\section{Composition susceptibility of a film to the gas ratio}

A film $\mathrm{Ti}_x\mathrm{Sn}_{1-x}\mathrm{O}_2$ exchanges cations with a gas that carries titanium and tin as tetrachlorides. At fixed temperature the ratio of the two carrier pressures sets the cation fraction $x$. The susceptibility derived here is the change of $x$ per unit change in the logarithm of that ratio. It states how closely the gas must be held for a required composition.

\subsection{Premises and conventions}

The label A stands for titanium and B for tin. The symbol $R$ is the molar gas constant, and $\rho$ is the normalised gas ratio defined below. Four premises are used.

\begin{enumerate}
\item The film is one homogeneous rutile solution. A fraction $x$ of its cation sites holds titanium, the rest holds tin, and every site is filled. Surface energy and elastic energy are left out of its Gibbs energy.
\item The film is a regular solution. With $\mu_A^\circ$ and $\mu_B^\circ$ the chemical potentials of the pure rutile oxides at the temperature $T$ and total pressure $p$ of the system, its Gibbs energy per mole of formula units is
\begin{equation}
g(x)=x\mu_A^\circ+(1-x)\mu_B^\circ+RT\left[x\ln x+(1-x)\ln(1-x)\right]+Wx(1-x).
\label{eq:g}
\end{equation}
The interaction parameter $W$ is an energy per mole of formula units and depends on neither $x$ nor $T$. A positive $W$ raises the Gibbs energy of the mixture.
\item The gas is ideal. The pressures $p_A$ of $\mathrm{TiCl_4}$ and $p_B$ of $\mathrm{SnCl_4}$ are those at the film surface, and the gas supply holds them fixed while the film adjusts.
\item The film is in equilibrium with the gas with respect to cation exchange,
\begin{equation}
\mathrm{TiCl_4(g)}+\mathrm{SnO_2(film)}\rightleftharpoons\mathrm{TiO_2(film)}+\mathrm{SnCl_4(g)}.
\label{eq:exchange}
\end{equation}
\end{enumerate}

All derivatives are taken at fixed $T$ and $p$. The dimensionless interaction parameter is
\begin{equation}
w=\frac{W}{RT}.
\end{equation}

\subsection{Chemical potentials in the film}

Let the film contain $n_A$ moles of $\mathrm{TiO_2}$ and $n_B$ moles of $\mathrm{SnO_2}$, so that $n=n_A+n_B$, $x=n_A/n$ and $G=n\,g(x)$. Differentiation of $x$ gives
\begin{equation}
\frac{\partial x}{\partial n_A}=\frac{1-x}{n},\qquad
\frac{\partial x}{\partial n_B}=-\frac{x}{n}.
\end{equation}
The chain rule applied to $G$ then gives
\begin{equation}
\mu_A=g+(1-x)g'(x),\qquad \mu_B=g-x\,g'(x).
\label{eq:mu}
\end{equation}
The derivative of \eqref{eq:g} is
\begin{equation}
g'(x)=\mu_A^\circ-\mu_B^\circ+RT\ln\frac{x}{1-x}+W(1-2x),
\label{eq:gprime}
\end{equation}
because the two constants that arise from differentiating the logarithms cancel. Insertion in \eqref{eq:mu} yields
\begin{align}
\mu_A&=\mu_A^\circ+RT\ln x+W(1-x)^2,\\
\mu_B&=\mu_B^\circ+RT\ln(1-x)+Wx^2.
\end{align}
For $\mu_A$ the interaction terms combine as $x(1-x)+(1-x)(1-2x)=(1-x)^2$. For $\mu_B$ they combine as $x(1-x)-x(1-2x)=x^2$.

The activities, referred to the pure rutile oxides, are defined by $\mu_i=\mu_i^\circ+RT\ln a_i$. Hence
\begin{equation}
a_A=x\,e^{w(1-x)^2},\qquad a_B=(1-x)\,e^{wx^2}.
\label{eq:act}
\end{equation}

\subsection{The normalised gas ratio}

The equilibrium constants $K_A$ and $K_B$ belong to the two deposition reactions
\begin{align}
\mathrm{TiCl_4(g)}+2\,\mathrm{H_2O(g)}&\rightleftharpoons\mathrm{TiO_2}+4\,\mathrm{HCl(g)},\\
\mathrm{SnCl_4(g)}+2\,\mathrm{H_2O(g)}&\rightleftharpoons\mathrm{SnO_2}+4\,\mathrm{HCl(g)},
\end{align}
with the pure rutile oxides and the ideal gases at the standard pressure $p^\circ$ as standard states. Let $\gamma_A^\circ$ and $\gamma_B^\circ$ denote the standard chemical potentials of the gaseous tetrachlorides. The relation $RT\ln K=-\Delta G^\circ$ is written for each reaction, and the second is subtracted from the first. The terms of water and hydrogen chloride are the same in both and cancel:
\begin{equation}
RT\ln\frac{K_A}{K_B}=-(\mu_A^\circ-\mu_B^\circ)+(\gamma_A^\circ-\gamma_B^\circ).
\label{eq:K}
\end{equation}
The chemical potential of each ideal-gas carrier is $\gamma_i=\gamma_i^\circ+RT\ln(p_i/p^\circ)$. Its difference between the carriers is therefore
\begin{equation}
\gamma_A-\gamma_B=\gamma_A^\circ-\gamma_B^\circ+RT\ln\frac{p_A}{p_B}
=\mu_A^\circ-\mu_B^\circ+RT\ln\rho,
\label{eq:gas}
\end{equation}
where \eqref{eq:K} has been used and
\begin{equation}
\rho=\frac{K_Ap_A}{K_Bp_B}.
\label{eq:rho}
\end{equation}

\subsection{Exchange equilibrium}

Consider one mole of formula units of film. Raising its titanium fraction by $dx$ through reaction \eqref{eq:exchange} removes $dx$ moles of $\mathrm{TiCl_4}$ from the gas and adds $dx$ moles of $\mathrm{SnCl_4}$. Since the gas potentials are held fixed, the total Gibbs energy of film and gas is, up to a constant,
\begin{equation}
\phi(x)=g(x)-x(\gamma_A-\gamma_B).
\end{equation}
Substitution of \eqref{eq:g} and \eqref{eq:gas} removes the standard potentials except for a constant:
\begin{equation}
\frac{\phi(x)}{RT}=x\ln x+(1-x)\ln(1-x)+wx(1-x)-x\ln\rho+\text{const}.
\label{eq:phi}
\end{equation}
Equilibrium at fixed $T$ and $p$ requires $\phi'(x)=0$, which gives
\begin{equation}
\ln\rho=\ln\frac{x}{1-x}+w(1-2x).
\label{eq:state}
\end{equation}
By \eqref{eq:act} the right-hand side equals $\ln(a_A/a_B)$, since $(1-x)^2-x^2=1-2x$. The gas ratio thus fixes the ratio of the two activities in the film.

Equation \eqref{eq:state} needs exchange equilibrium but not equilibrium of the deposition reactions themselves. If those are also in equilibrium, then $a_i=K_i(p_i/p^\circ)h$ with the common factor $h=(p_{\mathrm{H_2O}}/p^\circ)^2/(p_{\mathrm{HCl}}/p^\circ)^4$. Division of the two relations removes $h$ and returns \eqref{eq:state}.

\subsection{The susceptibility}

The two parts of the first term in \eqref{eq:state} have the derivatives
\begin{equation}
\frac{d}{dx}\ln x=\frac1x,\qquad
-\frac{d}{dx}\ln(1-x)=\frac{1}{1-x},
\end{equation}
and their sum is $1/[x(1-x)]$. The interaction term contributes $-2w$. Therefore
\begin{equation}
\frac{d\ln\rho}{dx}=\frac{1}{x(1-x)}-2w.
\label{eq:inverse}
\end{equation}
Where this derivative is nonzero, the inverse function theorem allows its reciprocal to be taken:
\begin{equation}
\boxed{\;\chi\equiv\frac{dx}{d\ln\rho}
=\frac{x(1-x)}{1-2Wx(1-x)/RT}\;}
\label{eq:chi}
\end{equation}

At fixed temperature $K_A/K_B$ is constant, so $d\ln\rho=d\ln p_A-d\ln p_B$. Equal relative changes in both carrier pressures leave $x$ unchanged. To first order, holding the composition within $\pm\delta x$ requires holding $\ln\rho$ within $\pm\delta x/\chi$. A larger susceptibility therefore means a narrower tolerance on the gas.

For $W=0$ the susceptibility is $x(1-x)$. A positive $W$ makes the denominator of \eqref{eq:chi} smaller than one and raises $\chi$ as long as the denominator stays positive. A negative $W$ lowers $\chi$.

The second derivative of \eqref{eq:phi} connects the response with stability:
\begin{equation}
\frac{\phi''(x)}{RT}=\frac{1}{x(1-x)}-2w=\frac1\chi.
\label{eq:stab}
\end{equation}
A homogeneous film at a minimum of $\phi$ with $\phi''>0$ has a positive susceptibility. The spinodal is the set of states with $\phi''=g''=0$. As a film approaches it from the side $\phi''>0$, the curvature that restores the composition vanishes and $\chi$ diverges.

\subsection{Above the critical temperature}

From here on $W>0$. Since $x(1-x)\le 1/4$, the right-hand side of \eqref{eq:inverse} is at least $4-2w$, with equality at $x=1/2$. It is positive for all compositions if $w<2$, that is, if $T$ exceeds
\begin{equation}
T_c=\frac{W}{2R}.
\label{eq:Tc}
\end{equation}
This is the critical temperature. For $T>T_c$ there is no spinodal, and $\ln\rho$ rises steadily with $x$ from $-\infty$ to $+\infty$. Each gas ratio then belongs to one composition.

With the composition variable $y=2x-1$ and the ratio $\tau=T_c/T$, one has $x(1-x)=(1-y^2)/4$ and $w=2\tau$. Equations \eqref{eq:state} and \eqref{eq:chi} become
\begin{align}
\ln\rho&=2\left(\operatorname{artanh}y-\tau y\right),
\label{eq:statey}\\
\chi&=\frac{1-y^2}{4\left[1-\tau(1-y^2)\right]}.
\label{eq:chiy}
\end{align}
The first follows from $\ln[(1+y)/(1-y)]=2\operatorname{artanh}y$.

By \eqref{eq:inverse}, $1/\chi$ falls as $x(1-x)$ grows. At fixed $T>T_c$ the susceptibility is therefore largest at $x=1/2$, where
\begin{equation}
\chi_{\max}=\frac{1}{4(1-\tau)}=\frac{T}{4(T-T_c)}.
\label{eq:max}
\end{equation}
At a fixed composition between the pure oxides, cooling towards $T_c$ raises $\tau$ and hence raises $\chi$. The response diverges in this limit at $x=1/2$, while at every other composition the denominator of \eqref{eq:chiy} tends to $4y^2>0$ and $\chi$ stays finite.

At $T=T_c$ the series $\operatorname{artanh}y=y+y^3/3+\dots$ turns \eqref{eq:statey} into
\begin{equation}
\ln\rho=\frac{2}{3}y^3+O(y^5).
\label{eq:crit}
\end{equation}
The linear term has vanished. A small departure of the gas from $\rho=1$ thus shifts the composition by $y\simeq(3\ln\rho/2)^{1/3}$, which is finite although the derivative at $\rho=1$ is infinite.

\subsection{Below the critical temperature}

For $T<T_c$ the denominator of \eqref{eq:chiy} vanishes at $y=\pm s$, with
\begin{equation}
s=\sqrt{1-\frac{T}{T_c}}.
\end{equation}
These are the spinodal compositions. Between them $\phi''<0$, so a homogeneous film there is unstable.

The equilibrium film does not reach the spinodal. To show this, let $f(y)$ denote the right-hand side of \eqref{eq:statey}. It rises from $-\infty$ on $-1<y<-s$ and falls on $-s<y<s$. Since $f(0)=0$, it follows that $f(-s)>0$, and $f$ has one zero $-y_b$ between $-1$ and $-s$.

The sum of the first three terms of \eqref{eq:phi} is unchanged when $x$ is replaced by $1-x$. Hence
\begin{equation}
\frac{\phi(1-x)-\phi(x)}{RT}=-(1-2x)\ln\rho.
\end{equation}
For $\rho<1$ and $x<1/2$ this difference is positive, so the lowest minimum of $\phi$ lies on the tin-rich side. There the condition $f(y)=\ln\rho<0$ has one solution, and it obeys $y<-y_b$. For $\rho>1$ the mirrored statement holds. At $\rho=1$ the states $y=-y_b$ and $y=y_b$ have equal $\phi$ and can coexist. They form the binodal.

When $\rho$ passes through one, the equilibrium composition jumps from $-y_b$ to $y_b$ in the variable $y$. Because $y_b>s$, the susceptibility is still finite at the edge of the jump. The divergence belongs to the metastable continuation, on which a homogeneous tin-rich film persists for $\rho>1$ until $y=-s$.

The form of the divergence follows from an expansion about $y=-s$. There $f'=0$ and $1-s^2=1/\tau$, so that
\begin{equation}
f''(-s)=-\frac{4s}{(1-s^2)^2}=-4s\tau^2.
\end{equation}
Let $\Delta=f(-s)-\ln\rho>0$ be the remaining distance in the gas variable and $\varepsilon=-s-y>0$ the remaining distance in composition. To leading order,
\begin{equation}
\Delta=2s\tau^2\varepsilon^2,\qquad
\frac{d\ln\rho}{dy}=4s\tau^2\varepsilon=2\tau\sqrt{2s\Delta}.
\end{equation}
Since $dx=dy/2$, the susceptibility near the spinodal is
\begin{equation}
\chi\simeq\frac{1}{4\tau\sqrt{2s\Delta}}.
\label{eq:spin}
\end{equation}
It grows as the inverse square root of the distance from the spinodal gas ratio.

\subsection{Finite changes of the gas ratio}

A finite step $\delta=\Delta\ln\rho$ requires the variation of $\chi$ along the step. Differentiation of $1/\chi$ in \eqref{eq:inverse} gives
\begin{equation}
\frac{d\chi}{dx}=\chi^2\,\frac{1-2x}{x^2(1-x)^2}.
\end{equation}
The second derivative of composition with respect to $\ln\rho$ is $\chi\,d\chi/dx$. Taylor's theorem then yields
\begin{equation}
\Delta x=\chi\,\delta+\frac{\chi^3(1-2x)}{2x^2(1-x)^2}\,\delta^2+O(\delta^3),
\label{eq:second}
\end{equation}
with $\chi$ and $x$ taken at the start of the step. For $x<1/2$ the second term is positive for either sign of $\delta$. A rise in the gas ratio therefore shifts the composition, to this order, by more than an equal fall in $\ln\rho$ does.

\subsection{Numerical illustration}

Consider a model $\mathrm{TiO_2}$--$\mathrm{SnO_2}$ film at $T=1800$ K with an assumed interaction parameter $W=28$ kJ/mol. Equation \eqref{eq:Tc} gives $T_c=1684$ K, so the film is above its critical temperature. The required composition is $x=0.4$.

The dimensionless interaction parameter is $w=1.871$. Equation \eqref{eq:state} gives the required gas ratio
\begin{equation}
\rho=\exp\left[\ln\frac{x}{1-x}+w(1-2x)\right]=0.9692.
\end{equation}
The susceptibility from \eqref{eq:chi} is
\begin{equation}
\chi=\frac{x(1-x)}{1-2wx(1-x)}=2.35.
\end{equation}
An ideal solution of the same composition has $\chi=x(1-x)=0.24$. The interaction thus multiplies the response by 9.81.

The cation fraction $x$ is varied in the plot of $\chi$, with $W=28$ kJ/mol held fixed, for the film temperature $T=1800$ K and two higher temperatures; the ideal solution is shown for comparison. Every curve has its maximum at $x=1/2$. With the interaction present, the maximum grows higher and narrower as the temperature falls towards $T_c$, while near the pure oxides the curves lie close together.

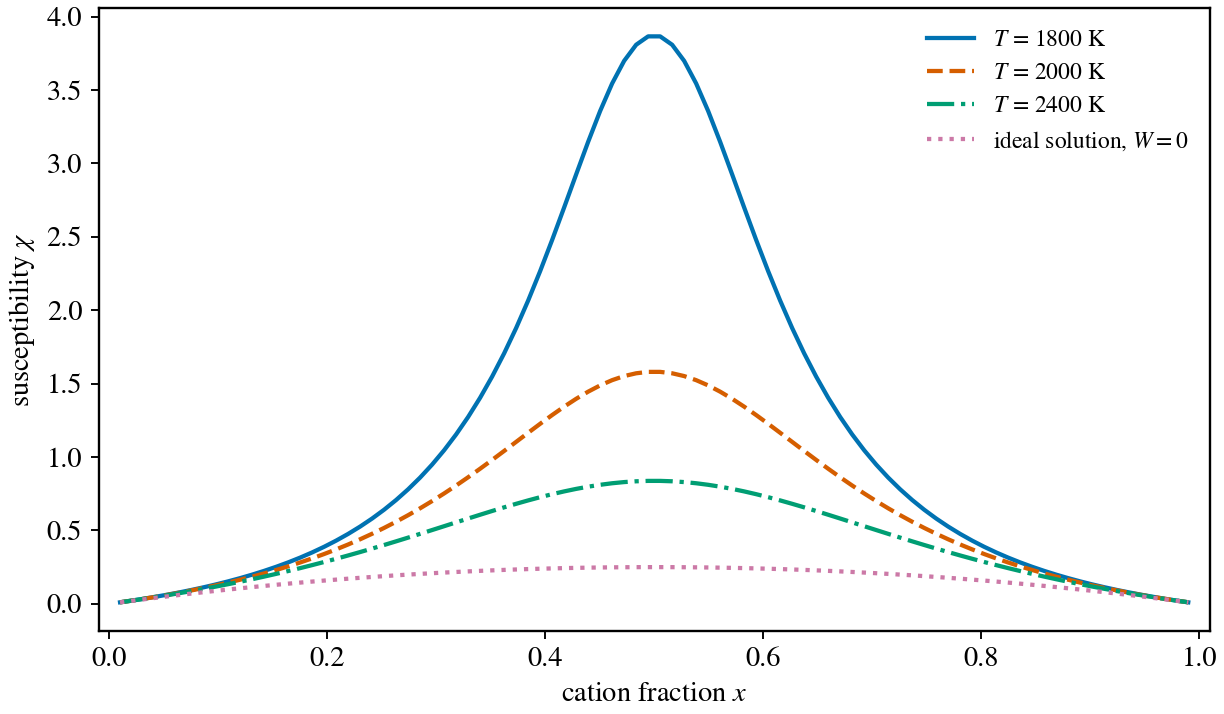

Now let $p_A/p_B$ rise by 1\,\% at constant temperature. The linear term of \eqref{eq:second} gives $\Delta x=0.0234$, and both terms together give 0.0257. Numerical solution of \eqref{eq:state} at the new ratio gives $\Delta x=0.0259$.

This shift can be expressed as a lattice constant of the cooled film. Assume that the composition is retained on cooling to room temperature and that the lattice constant $a$ varies linearly with $x$ between the pure oxides. The compiled values are 4.59308 \AA{} for rutile $\mathrm{TiO_2}$ at 295 K (Burdett 1987) and 4.73735 \AA{} for $\mathrm{SnO_2}$ at room temperature (Hiroi 2015). The change of the gas ratio then lowers $a$ by
\begin{equation}
(a_{\mathrm{SnO_2}}-a_{\mathrm{TiO_2}})\,\Delta x=0.0037\ \text{\AA}.
\end{equation}
The composition shift and the change in $a$ are results for the model film with the assumed $W$.